# Field-effect and effective mobility of a thin-film transistor

Two mobilities can be computed from one transfer curve. The effective mobility comes from the drain current, the field-effect mobility from its slope. They differ wherever the mobility depends on gate voltage. This tutorial derives their relation, applies it to a mobility law with a linear and a quadratic term, and works out the case of a mobility that rises with gate voltage. The illustration is a model amorphous InGaZnO thin-film transistor.

## 1. Definitions and the general relation

Take an n-channel transistor of channel length $L$ and width $W$ with its source grounded. The gate voltage is $V_G$, the drain voltage is $V_{DS}>0$, and the current $I_D$ is counted positive when it flows into the drain. The gate insulator has capacitance $C_{ox}$ per unit area. The threshold voltage $V_T$ and $C_{ox}$ do not depend on $V_G$. The overdrive is

$$V_{GT}=V_G-V_T>0 .$$

The effective mobility is defined by

$$\mu_{eff}=\frac{L\,I_D}{W C_{ox} V_{GT} V_{DS}} . \tag{1}$$

The transconductance is $g_m=\partial I_D/\partial V_G$ at constant $V_{DS}$, and the field-effect mobility is defined by

$$\mu_{FE}=\frac{L\,g_m}{W C_{ox} V_{DS}} . \tag{2}$$

Solve (1) for the current:

$$I_D=\frac{W C_{ox}V_{DS}}{L}\,V_{GT}\,\mu_{eff} .$$

At constant $V_{DS}$ the prefactor is constant. The other two factors depend on $V_G$, and $dV_{GT}/dV_G=1$ because $V_T$ is constant. The product rule gives

$$g_m=\frac{W C_{ox}V_{DS}}{L}\left(\mu_{eff}+V_{GT}\frac{\partial\mu_{eff}}{\partial V_G}\right).$$

Inserting this in (2) yields

$$\boxed{\;\mu_{FE}=\mu_{eff}+V_{GT}\frac{\partial\mu_{eff}}{\partial V_G}\;} \tag{3}$$

This step used the two definitions and the constancy of $V_T$ and $C_{ox}$. It used no model of the channel. A model is needed to connect $\mu_{eff}$ with the mobility of the carriers.

## 2. Connection with the mobility in the channel

Let $y$ run from the source at $y=0$ to the drain at $y=L$, and let $V(y)$ be the channel potential relative to the source. The premises are:

1. **Gradual channel.** The magnitude of the gate-induced charge per unit area is $C_{ox}[V_{GT}-V(y)]$.
2. **Drift current.** The current is carried by drift, with a mobility $\mu(u)$ that depends on the local overdrive $u=V_{GT}-V(y)$. The function $\mu$ has a continuous derivative.
3. **Ideal terminals.** The contacts drop no voltage, so $V(0)=0$ and $V(L)=V_{DS}$. No current flows through the gate, so $I_D$ is the same at every $y$ in the steady state.
4. **Open channel.** $0<V_{DS}<V_{GT}$, so the induced charge vanishes nowhere.

The drift law reads

$$I_D=W C_{ox}\,\mu(V_{GT}-V)\,(V_{GT}-V)\,\frac{dV}{dy} .$$

Integrate over $y$ from $0$ to $L$. The left side becomes $I_D L$, and on the right $V$ replaces $y$ as the variable. With $u=V_{GT}-V$ and the abbreviation

$$F(u)=u\,\mu(u)$$

the result is

$$I_D=\frac{W C_{ox}}{L}\int_{V_{GT}-V_{DS}}^{V_{GT}}F(u)\,du . \tag{4}$$

Both limits move with $V_G$ at unit rate, so differentiation at constant $V_{DS}$ gives

$$g_m=\frac{W C_{ox}}{L}\left[F(V_{GT})-F(V_{GT}-V_{DS})\right]. \tag{5}$$

Now insert (4) and (5) in the definitions:

$$\mu_{eff}=\frac{1}{V_{GT}}\,\frac{1}{V_{DS}}\int_{V_{GT}-V_{DS}}^{V_{GT}}F(u)\,du,\qquad
\mu_{FE}=\frac{F(V_{GT})-F(V_{GT}-V_{DS})}{V_{DS}} .$$

Let $V_{DS}\to0$ at fixed $V_{GT}$. The first expression contains the mean of a continuous function over a shrinking interval, which tends to $F(V_{GT})$. The second is a difference quotient, which tends to $F'(V_{GT})$. Therefore

$$\mu_{eff}\to\mu(V_{GT}),\qquad \mu_{FE}\to F'(V_{GT})=\mu(V_{GT})+V_{GT}\,\mu'(V_{GT}) . \tag{6}$$

In this limit the effective mobility is the channel mobility at the applied overdrive. The field-effect mobility contains the slope of the mobility as well. Sections 3 to 6 use this limit unless they state a finite $V_{DS}$.

## 3. Three consequences

**Ratio.** For $\mu_{eff}>0$, division of (3) by $\mu_{eff}$ gives

$$\frac{\mu_{FE}}{\mu_{eff}}=1+\frac{d\ln\mu_{eff}}{d\ln V_{GT}} .$$

A rising mobility makes $\mu_{FE}$ larger than $\mu_{eff}$, and a falling mobility makes it smaller. The two agree where the slope of $\mu_{eff}$ is zero.

**Inversion.** Equation (3) is the same as $\mu_{FE}=d(V_{GT}\mu_{eff})/dV_{GT}$. Integrate from zero overdrive, with the premise that the law holds down to that point and that $V_{GT}\mu_{eff}$ vanishes there:

$$\mu_{eff}(V_{GT})=\frac{1}{V_{GT}}\int_0^{V_{GT}}\mu_{FE}(s)\,ds . \tag{7}$$

The effective mobility is the mean of the field-effect mobility over the overdrive range from zero to the operating point.

**Tangent threshold.** Suppose that $\mu_{FE}>0$ and that the threshold is read from the tangent to the transfer curve at the overdrive $V_{GT}$. The current is proportional to $F$, so the tangent reaches zero at the overdrive

$$\delta=V_{GT}-\frac{F(V_{GT})}{F'(V_{GT})}=V_{GT}\left(1-\frac{\mu_{eff}}{\mu_{FE}}\right). \tag{8}$$

The apparent threshold is $V_T+\delta$. It lies above $V_T$ when the mobility rises. If it replaces $V_T$ in (1), the overdrive becomes $V_{GT}-\delta=V_{GT}\,\mu_{eff}/\mu_{FE}$, and the computed mobility becomes

$$\mu_{eff}\,\frac{V_{GT}}{V_{GT}-\delta}=\mu_{FE} .$$

The current divided by the tangent overdrive therefore returns the field-effect mobility. To obtain $\mu_{eff}$, the threshold that belongs to the charge law in premise 1 is needed.

## 4. Mobility law with a linear and a quadratic term

Take

$$\mu_{eff}=\frac{\mu_0}{D},\qquad D=1+\theta_1V_{GT}+\theta_2V_{GT}^2 ,$$

with $\mu_0>0$ and with constants $\theta_1$ and $\theta_2$ for which $D>0$ in the range considered. The derivative is

$$\frac{d\mu_{eff}}{dV_G}=-\frac{\mu_0(\theta_1+2\theta_2V_{GT})}{D^2} .$$

Insert it in (3) and bring both terms to the denominator $D^2$:

$$\mu_{FE}=\mu_0\,\frac{1+\theta_1V_{GT}+\theta_2V_{GT}^2-\theta_1V_{GT}-2\theta_2V_{GT}^2}{D^2} .$$

The linear terms cancel, which leaves

$$\boxed{\;\mu_{FE}=\mu_0\,\frac{1-\theta_2V_{GT}^2}{\left(1+\theta_1V_{GT}+\theta_2V_{GT}^2\right)^2}\;} \tag{9}$$

The denominator is positive, so the numerator fixes the sign. For $\theta_2>0$ the transconductance is positive below

$$V_z=\theta_2^{-1/2}, \tag{10}$$

zero at $V_z$ and negative above it. The coefficient $\theta_1$ does not enter $V_z$. For $\theta_2\le0$ the numerator is positive, and there is no sign change as long as $D>0$.

At $V_{GT}=V_z$ the current at fixed small $V_{DS}$ has its maximum, since its slope changes from positive to negative there. The effective mobility is still positive at this point. A negative field-effect mobility therefore means that the current falls as the gate voltage rises. It does not mean that the carriers reverse their drift.

**Finite drain voltage.** Equation (5) gives the zero of $g_m$ without the limit of small $V_{DS}$. It lies where $F(V_{GT})=F(V_{GT}-V_{DS})$. For the present law

$$F(u)=\frac{\mu_0}{1/u+\theta_1+\theta_2u} .$$

Two different overdrives $u_1$ and $u_2$ give the same $F$ when

$$\frac1{u_1}+\theta_2u_1=\frac1{u_2}+\theta_2u_2
\quad\Longleftrightarrow\quad (u_1-u_2)\left(\theta_2-\frac1{u_1u_2}\right)=0 .$$

Since $u_1\ne u_2$, the condition is $u_1u_2=1/\theta_2$. Setting $u_1=V_{GT}$ and $u_2=V_{GT}-V_{DS}$ gives a quadratic equation, whose root above $V_{DS}$ is

$$V_{GT}=\frac{V_{DS}}2+\sqrt{\frac{V_{DS}^2}4+\frac1{\theta_2}} . \tag{11}$$

For $V_{DS}\to0$ this returns (10).

## 5. A mobility that rises with gate voltage

At small overdrive the slope of $\mu_{eff}$ is $-\mu_0\theta_1$. A mobility that rises from the start therefore requires $\theta_1<0$. Write $\theta_1=-\beta$ with $\beta>0$, and keep $\theta_2>0$. The minimum of $D$ lies at $V_{GT}=\beta/(2\theta_2)$ and has the value $1-\beta^2/(4\theta_2)$. Hence $D$ is positive at every overdrive if

$$0<\beta<2\sqrt{\theta_2} .$$

Scaled variables shorten the algebra:

$$x=\sqrt{\theta_2}\,V_{GT},\qquad a=\frac{\beta}{\sqrt{\theta_2}},\qquad 0<a<2 .$$

Then

$$\mu_{eff}=\frac{\mu_0}{1-ax+x^2},\qquad \mu_{FE}=\mu_0\,\frac{1-x^2}{(1-ax+x^2)^2} .$$

**Maximum of the effective mobility.** The denominator $1-ax+x^2$ is smallest at $x=a/2$. The effective mobility rises up to the overdrive

$$V_p=\frac{\beta}{2\theta_2} \tag{12}$$

and falls beyond it. By the ratio rule of Section 3, $\mu_{FE}>\mu_{eff}$ for $0<V_{GT}<V_p$, the two are equal at $V_p$, and $\mu_{FE}<\mu_{eff}$ above $V_p$.

**Maximum of the field-effect mobility.** The quotient rule gives

$$\frac{d\mu_{FE}}{dx}=\mu_0\,\frac{-2x(1-ax+x^2)-2(1-x^2)(2x-a)}{(1-ax+x^2)^3} .$$

Expanding the numerator yields

$$\frac{d\mu_{FE}}{dx}=\frac{2\mu_0\,p(x)}{(1-ax+x^2)^3},\qquad p(x)=x^3-3x+a .$$

On $0\le x<1$ the derivative $p'(x)=3x^2-3$ is negative, so $p$ decreases from $p(0)=a>0$ to $p(1)=a-2<0$. It has one root in this interval, and there $\mu_{FE}$ passes from rising to falling. For $x>1$ the field-effect mobility is negative, so the maximum inside the interval is the largest value at any overdrive.

To find the root, set $x=2\sin\psi$. The identity $\sin3\psi=3\sin\psi-4\sin^3\psi$ gives $x^3-3x=-2\sin3\psi$. The condition $p=0$ becomes $\sin3\psi=a/2$. The choice $3\psi=\arcsin(a/2)$ puts $\psi$ between $0$ and $\pi/6$, and hence $x$ between $0$ and $1$, as required. In volts the maximum lies at

$$V_F=\frac{2}{\sqrt{\theta_2}}\,\sin\!\left[\frac13\arcsin\frac{\beta}{2\sqrt{\theta_2}}\right]. \tag{13}$$

**Order of the three voltages.** At $x=a/2$,

$$p(a/2)=\frac{a^3}8-\frac a2=-\frac a2\left(1-\frac{a^2}4\right)<0 .$$

Because $p$ decreases on the interval, its root lies below $a/2$. Since also $a/2<1$, the order is

$$V_F<V_p<V_z . \tag{14}$$

As the overdrive grows, the field-effect mobility turns over first, then the effective mobility, and then the current. A maximum in $\mu_{FE}$ is thus no sign that $\mu_{eff}$ has begun to fall: between $V_F$ and $V_p$ the first decreases while the second still increases.

## 6. The two mobilities when traps hold part of the charge

One mechanism that makes $\mu_{eff}$ rise can be written in the same terms. Let the gate induce $n$ electrons per unit area, with $qn=C_{ox}V_{GT}$ at small $V_{DS}$, where $q$ is the elementary charge. Of these, $n_f$ are free and move with a constant mobility $\mu_b$, and the other $n-n_f$ sit in traps and carry no current. The current is proportional to $\mu_bn_f$, while (1) divides by the whole induced charge. Hence

$$\mu_{eff}=\mu_b\,\frac{n_f}{n} .$$

Since $V_{GT}$ is proportional to $n$, relation (3) becomes

$$\mu_{FE}=\frac{d(n\mu_{eff})}{dn}=\mu_b\,\frac{dn_f}{dn} .$$

The effective mobility measures the free fraction of all induced electrons. The field-effect mobility measures the free fraction of the electrons added last. If traps take a smaller share of each addition than they hold of the total, then $dn_f/dn>n_f/n$, and $\mu_{FE}$ exceeds $\mu_{eff}$.

If neither the free nor the trapped density decreases as $n$ grows, then $0\le dn_f/dn\le1$, and so $0\le\mu_{FE}\le\mu_b$. Trapping under these premises cannot make $g_m$ negative. The region above $V_z$ in Section 4 therefore requires that $\mu_b$ or $n_f$ falls with gate voltage.

## 7. Numerical illustration: a model InGaZnO transistor

Consider a model amorphous InGaZnO transistor with $W$ = 50 µm, $L$ = 10 µm and a gate insulator 100 nm thick. Its material parameters are assumed: a relative permittivity of 3.9 for the insulator, $V_T$ = 1 V, $\mu_0$ = 8 cm²/(V s), $\beta$ = 0.024 V⁻¹ and $\theta_2$ = 0.0004 V⁻². The results below belong to this model.

The capacitance is the permittivity divided by the thickness, $C_{ox}$ = 3.45 × 10⁻⁸ F/cm². The scaled coefficient is $a$ = 1.20, which satisfies $0<a<2$, so $D$ is positive at every overdrive.

**Mobilities.** The law of Section 4 and equation (9), with $\theta_1=-\beta$, give:

| $V_{GT}$ (V) | $\mu_{eff}$ (cm²/(V s)) | $\mu_{FE}$ (cm²/(V s)) | $\mu_{FE}/\mu_{eff}$ |
|---|---|---|---|
| 5 | 8.99 | 10.0 | 1.11 |
| 10 | 10.0 | 12.0 | 1.20 |
| 15 | 11.0 | 13.7 | 1.25 |
| 20 | 11.8 | 14.5 | 1.24 |

Both mobilities rise through the table, and $\mu_{FE}$ is the larger in each row.

**Current and transconductance.** Choose the row with $V_{GT}$ = 15 V, which means $V_G$ = 16.0 V, and apply $V_{DS}$ = 0.1 V. Numerical integration of (4) gives $I_D$ = 2.83 × 10⁻⁶ A, and (5) gives $g_m$ = 2.36 × 10⁻⁷ A/V. Definitions (1) and (2) turn these into

- $\mu_{eff}$ = 10.91 cm²/(V s), against 10.96 cm²/(V s) in the limit of small $V_{DS}$;
- $\mu_{FE}$ = 13.65 cm²/(V s), against 13.66 cm²/(V s) in that limit.

The finite drain voltage lowers the first by 0.42 percent and the second by 0.099 percent. The difference between the two mobilities is larger: in the limit, $\mu_{FE}$ exceeds $\mu_{eff}$ by 24.7 percent.

**Threshold from the tangent.** At the same point, (8) gives $\delta$ = 2.97 V. The tangent places the threshold at 3.97 V instead of 1 V. With this apparent threshold, the current would return the field-effect mobility in place of the effective one.

**Turning points.** Equations (13), (12) and (10) give $V_F$ = 21.3 V, $V_p$ = 30.0 V and $V_z$ = 50.0 V. At the chosen drain voltage, (11) moves the zero of $g_m$ to 50.05 V. The largest overdrive in the table lies below all of these voltages, so a sweep that ends there shows a rising $\mu_{eff}$, a rising $\mu_{FE}$ and a positive $g_m$.

$V_{GT}$ is varied in the figure, which shows both mobilities in the limit of small $V_{DS}$, with $\mu_0$ = 8 cm²/(V s), $\beta$ = 0.024 V⁻¹ and $\theta_2$ = 0.0004 V⁻² held fixed. The field-effect mobility peaks first, at $V_F$, and crosses the effective mobility at the maximum of the latter, at $V_p$. At $V_z$ it passes through zero, while $\mu_{eff}$ is still positive.

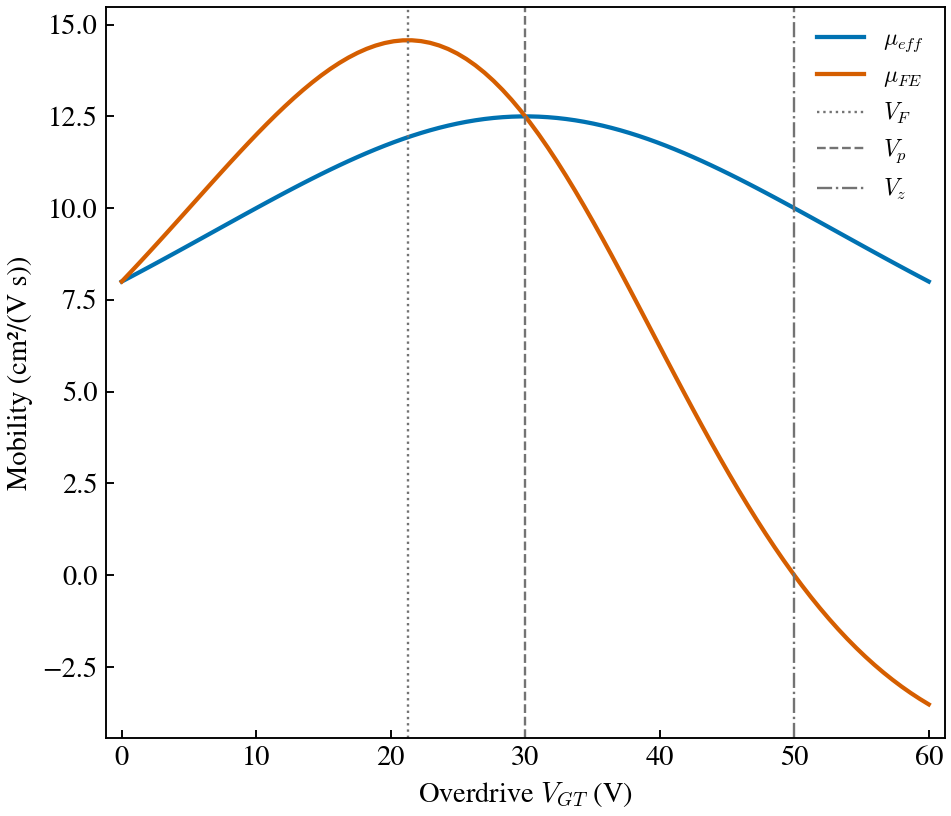

